# Piezoelectric bowing of AlGaN on GaN: limits and scaling

## Premises and the quadratic law

A uniform, laterally unbounded wurtzite layer of Al$_x$Ga$_{1-x}$N lies coherently on thick, unstrained GaN. The $z$ axis lies along the polar $+c$ direction and points from the substrate to the free surface. The label G denotes GaN, B denotes the other end compound, here AlN, and $\Delta$ means the B value minus the G value. Strain is positive in tension and is taken small enough for a linear constitutive law.

Let $u_{xx}=u_{yy}=u$, and define the piezoelectric constants $e_{3j}$ as derivatives of the polarisation with respect to strain at zero electric field. With elastic constants $C_{ij}$, the normal stress and the piezoelectric polarisation at zero field are

$$T_{zz}=2C_{13}u+C_{33}u_{zz},\qquad P=2e_{31}u+e_{33}u_{zz}.$$

The free surface requires $T_{zz}=0$, so $u_{zz}=-2(C_{13}/C_{33})u$ and

$$P=Ku,\qquad K=2\left(e_{31}-e_{33}\frac{C_{13}}{C_{33}}\right).\tag{1}$$

Assume now a linear misfit, $u=\eta x$, and a linear coefficient, $K_{\rm lin}(x)=K_G+x\,\Delta K$. Their product is quadratic:

$$P(x)=\eta x\,(K_G+x\,\Delta K)=x\,\eta K_B-b\,x(1-x),\qquad b=\eta\,\Delta K.\tag{2}$$

The term $x\eta K_B$ is the chord joining the end values, and $b$ is the bowing parameter. Bowing thus arises although neither factor is bowed. The departure from the chord is greatest at $x=1/2$, where its magnitude is $|b|/4$.

## Dimensional analysis

The piezoelectric constants are charges per area and the elastic constants are pressures. No product of their powers is a length, so the thickness of the coherent layer cannot enter $P$. Since $P$ contains no unit of mass, the elastic constants enter through ratios. For $K_G\neq0$, Eq. (2) reduces to

$$\frac{P}{\eta K_G}=x(1+\kappa x),\qquad \kappa=\frac{\Delta K}{K_G}.\tag{3}$$

The misfit sets the amplitude, and the single contrast parameter $\kappa$ sets the shape.

## Regimes of composition and contrast

**Dilute regime.** For $|\kappa|x\ll1$ the polarisation is $\eta K_Gx$, with relative correction $\kappa x$. The leading term contains the misfit of B but the piezoelectric coefficient of GaN. For $\kappa>0$ the quadratic term supplies a fraction $\kappa x/(1+\kappa x)$ of $P$. This fraction stays below a tolerance $t<1$ for

$$x<x_t=\frac{t}{(1-t)\kappa}.$$

**Quadratic regime.** For $|\kappa|x\gg1$ the appropriate form is $P=\eta\,\Delta K\,x^2[1+1/(\kappa x)]$. The two terms of Eq. (3) have equal magnitude at

$$x^*=1/|\kappa|,$$

which lies inside the alloy range when $K_B/K_G>2$ or $K_B/K_G<0$. For $\kappa>0$ the local exponent

$$\nu=\frac{d\ln|P|}{d\ln x}=1+\frac{\kappa x}{1+\kappa x}$$

rises from 1 towards 2 and equals $3/2$ at $x^*$.

**B-rich end.** With $y=1-x$,

$$P=\eta K_B-\eta(2K_B-K_G)\,y+b\,y^2.$$

The slope here differs from the dilute slope by $2b$, because strain and coefficient change together.

**Weak and strong contrast.** The bowing relative to the end value is $b/P(1)=\kappa/(1+\kappa)$. It behaves as $\kappa-\kappa^2$ for small $|\kappa|$ and as $1-1/\kappa$ for large $|\kappa|$. The greatest departure from the chord therefore tends to a quarter of $|P(1)|$ at strong contrast. The relative error of the chord is

$$\frac{x\eta K_B-P}{P}=\frac{\kappa(1-x)}{1+\kappa x},$$

which for $\kappa>0$ is greatest as $x\to0$, where it tends to $\kappa$.

**Negative contrast.** For $\kappa<-1/2$, $P$ has an extremum inside the range, at $x=-1/(2\kappa)$. For $\kappa<-1$ it also changes sign at $x^*$.

## Corrections to the two linear premises

Suppose that the in-plane lattice constant $a(x)$ is linear in $x$, in place of the strain. With $\eta=(a_G-a_B)/a_B$,

$$u=\frac{a_G-a(x)}{a(x)}=\frac{\eta x}{1+\eta(1-x)}.\tag{4}$$

Suppose also that $e_{31}$, $e_{33}$, $C_{13}$ and $C_{33}$ are each linear, in place of $K$. Put $r=C_{13}/C_{33}$ and $\gamma=\Delta C_{33}/C_{33}^G>-1$. Then

$$r(x)=r_G+\Delta r\,\frac{(1+\gamma)x}{1+\gamma x}.$$

Multiplying by $e_{33}(x)$ and subtracting the chord of that product gives

$$K(x)=K_{\rm lin}(x)+\Lambda\frac{x(1-x)}{1+\gamma x},\qquad \Lambda=2\,\Delta r\,(\Delta e_{33}-\gamma e_{33}^G).\tag{5}$$

The constant $\Lambda$ vanishes if either $C_{13}/C_{33}$ or $e_{33}/C_{33}$ is the same in both end compounds.

The product of Eqs. (4) and (5) keeps the form $x\eta K_B-\tilde b\,x(1-x)$, with a composition-dependent bowing

$$\tilde b(x)=\eta\,\frac{\Delta K+\eta K_B-\Lambda w}{1+\eta(1-x)},\qquad w=\frac{x}{1+\gamma x}.\tag{6}$$

For $|\eta|\ll1$,

$$\tilde b=\eta\,\Delta K+\eta^2K_{\rm lin}(x)-\eta\Lambda w+O(\eta^2\Lambda,\eta^3).\tag{7}$$

The second term is geometric. It matches the first in magnitude at $|\kappa|\approx|\eta|$. For $|\kappa|\ll|\eta|$ and $\Lambda=0$ the bowing tends to $\eta^2K_G$ and so scales with the square of the misfit. This coefficient rests on the linear constitutive law: a term $K_2u^2$ added to Eq. (1) would contribute $\eta^2K_2$ at the same order.

The third term comes from the separate interpolation of the constants. For $|\gamma|x\ll1$ its weight is $w\approx x(1-\gamma x)$, and its leading effect is to add the cubic $\eta\Lambda x^2(1-x)$ to $P$. For $\gamma x\gg1$ the weight saturates as $w\approx\gamma^{-1}[1-1/(\gamma x)]$, with the crossover at $x=1/\gamma$. Since $w$ increases with $x$, the third term stays below the first over the whole range if $|\Lambda|<(1+\gamma)|\Delta K|$.

## Interface charge and thickness

Return to Eq. (2), and let the spontaneous polarisation be linear in $x$, with both end values measured from the same reference structure. The bound interface charge is the polarisation below the interface minus that above:

$$\sigma=-x\,\Delta P_{\rm sp}-P=-\eta K_G\,x\,(1+\rho+\kappa x),\qquad \rho=\frac{\Delta P_{\rm sp}}{\eta K_G}.\tag{8}$$

The crossover moves to $x_\sigma=|1+\rho|/|\kappa|$. It approaches $x^*$ for $|\rho|\ll1$. For $|\rho|\gg1$ the ratio of quadratic to linear charge falls as $(\kappa x/\rho)(1-1/\rho)$.

A field $E$ in the layer adds $-e_{33}E$ to $T_{zz}$ and hence $e_{33}^2E/C_{33}$ to the polarisation. This term is absorbed in the layer permittivity $\epsilon$, leaving $\sigma$ unchanged. Let an electron sheet of density $n$ and zero thickness lie at the interface, with no field beneath it. Let the potential drop across the undoped layer, of thickness $d$, be fixed at $\phi>0$. With $q$ the elementary charge, Gauss's law gives $\epsilon\phi/d=\sigma-qn$, so for $\sigma>0$

$$n=\frac{\sigma}{q}\left(1-\frac{d_c}{d}\right),\qquad d_c=\frac{\epsilon\phi}{\sigma},\qquad d>d_c.$$

Replacing $P$ by its chord changes $\sigma$ by $\delta\sigma=-b\,x(1-x)$, and therefore

$$\frac{\delta n}{n}=\frac{\delta\sigma}{\sigma}\left(1+\frac{d_c}{d-d_c}\right).\tag{9}$$

The factor in parentheses is approximately $1+d_c/d$ for thick layers, equals 2 at $d=2d_c$, and diverges as $d\to d_c$.

## Numbers for a model of AlGaN on GaN

For GaN, $C_{33}$ is the compiled value 398 GPa (Oses 2018). The following parameters are assumed, so the results belong to the model.

- GaN: $e_{31}$ = −0.5 C/m², $e_{33}$ = 0.7 C/m², $C_{13}$ = 100 GPa.
- End compound B: $e_{31}$ = −0.6 C/m², $e_{33}$ = 1.5 C/m², $C_{13}$ = 110 GPa, $C_{33}$ = 370 GPa.
- Differences between the ends: $\eta$ = 0.025, $\Delta P_{\rm sp}$ = −0.05 C/m².

Equation (1) gives $K_G$ = −1.35 C/m² and $K_B$ = −2.09 C/m². Hence $\kappa$ = 0.548, $b$ = −0.0185 C/m² and $\rho$ = 1.48.

| $x$ | $P$ (C/m²) | Chord (C/m²) | $\nu$ | $\sigma/q$ (cm⁻²) |
|---|---|---|---|---|
| 0.1 | −0.00356 | −0.00523 | 1.05 | 5.35 × 10¹² |
| 0.25 | −0.00960 | −0.0131 | 1.12 | 1.38 × 10¹³ |
| 0.5 | −0.0215 | −0.0261 | 1.21 | 2.90 × 10¹³ |
| 0.75 | −0.0358 | −0.0392 | 1.29 | 4.57 × 10¹³ |
| 1 | −0.0523 | −0.0523 | 1.35 | 6.38 × 10¹³ |

Both crossovers, $x^*$ = 1.83 and $x_\sigma$ = 4.53, lie beyond $x=1$, so the linear term is the larger one at every composition. The quadratic term nevertheless supplies 10% of $P$ at $x_t$ = 0.203. At $x=1/2$ the chord overstates $|P|$ by 21.5%.

The correction parameters are $\gamma$ = −0.0704 and $\Lambda$ = 0.0782 C/m². At $x=1/2$ the second and third terms of Eq. (7) are 5.8% and 5.5% of $b$. Equation (6) gives $\tilde b(1/2)$ = −0.0206 C/m², which lowers $|P|$ by 2.4% relative to Eq. (2).

The plot below shows $P$ against $x$ for the model parameters, with $\eta$ = 0.025 and $\kappa$ = 0.548. The quadratic law starts along the dilute line $\eta K_Gx$, departs from it by 10% of $P$ at $x_t$, and meets the chord again at $x=1$; its greatest distance from the chord is $|b|/4$ = 0.00463 C/m², at $x=1/2$. The curve with the corrected bowing of Eq. (6) stays close to it throughout, so the corrections to the two linear premises matter much less than the bowing itself.

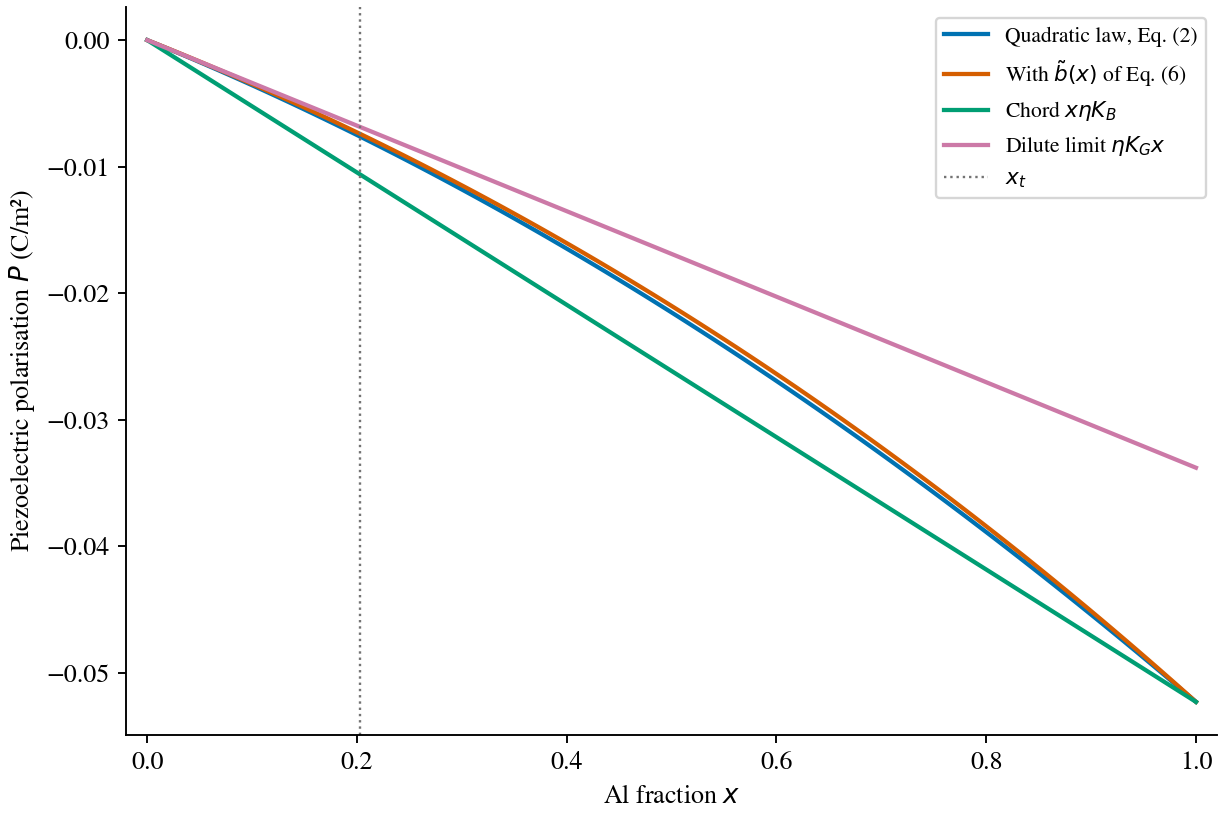

For the electron sheet, assume $\phi$ = 1 V and take $\epsilon/\epsilon_0$ in the layer to equal the compiled static value along $c$ for GaN, 10.4 (Ioffe Institute). At $x$ = 0.25 the threshold thickness is $d_c$ = 4.17 nm, and a layer with $d$ = 20 nm holds $n$ = 1.09 × 10¹³ cm⁻². Omitting the bowing overstates $\sigma$ by 15.7% and, by Eq. (9), overstates $n$ by 19.8%.